# Choosing a box to average an interface potential

Near a metal-semiconductor contact, the potential oscillates with the atomic planes. To compare the mean levels of the two crystals, replace each value by its average over a box centred there. The contact here is a model built from Gaussian sheets of charge.

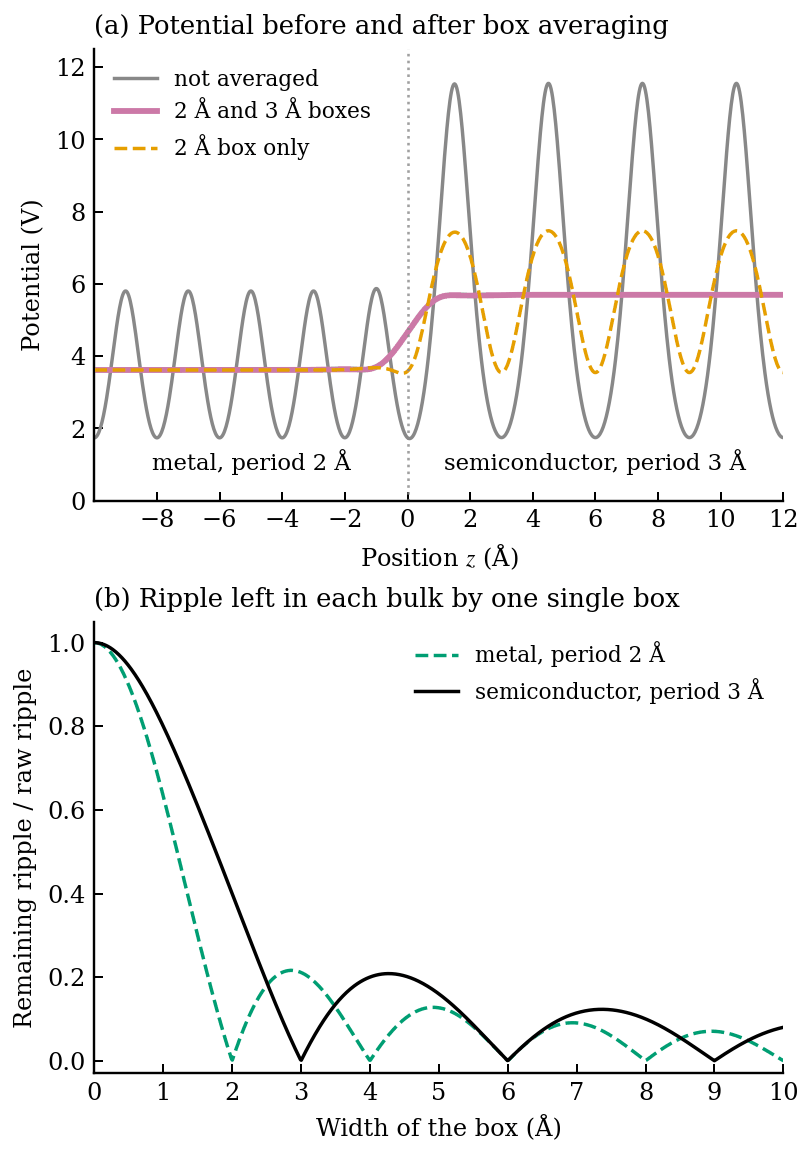

1. **In (a), the orange dashed curve is flat only on the left.** Its box spans one metal period, so every part of that oscillation is counted equally.

2. **On the right, the orange ripple survives at a predictable size.** Multiply the grey swing, nearly 10 V, by the height of the black curve in (b) at 2 Å. The product is the orange swing.

3. **In (b), each curve returns to zero at regular intervals.** Any whole number of periods averages out. Between zeros, a wider box can leave more ripple, because an unfinished period remains.

4. **At one width inside the plotted range, both curves touch zero together.** That single box would flatten both bulks, as the pink curve's two boxes do in succession.

**A new case: periods of 2.5 Å and 4.0 Å.** The shortest common multiple is 20 Å, so a single box mixes in potential from 10 Å away on each side. Two successive boxes, one per period, reach only $(2.5+4.0)/2=3.25$ Å.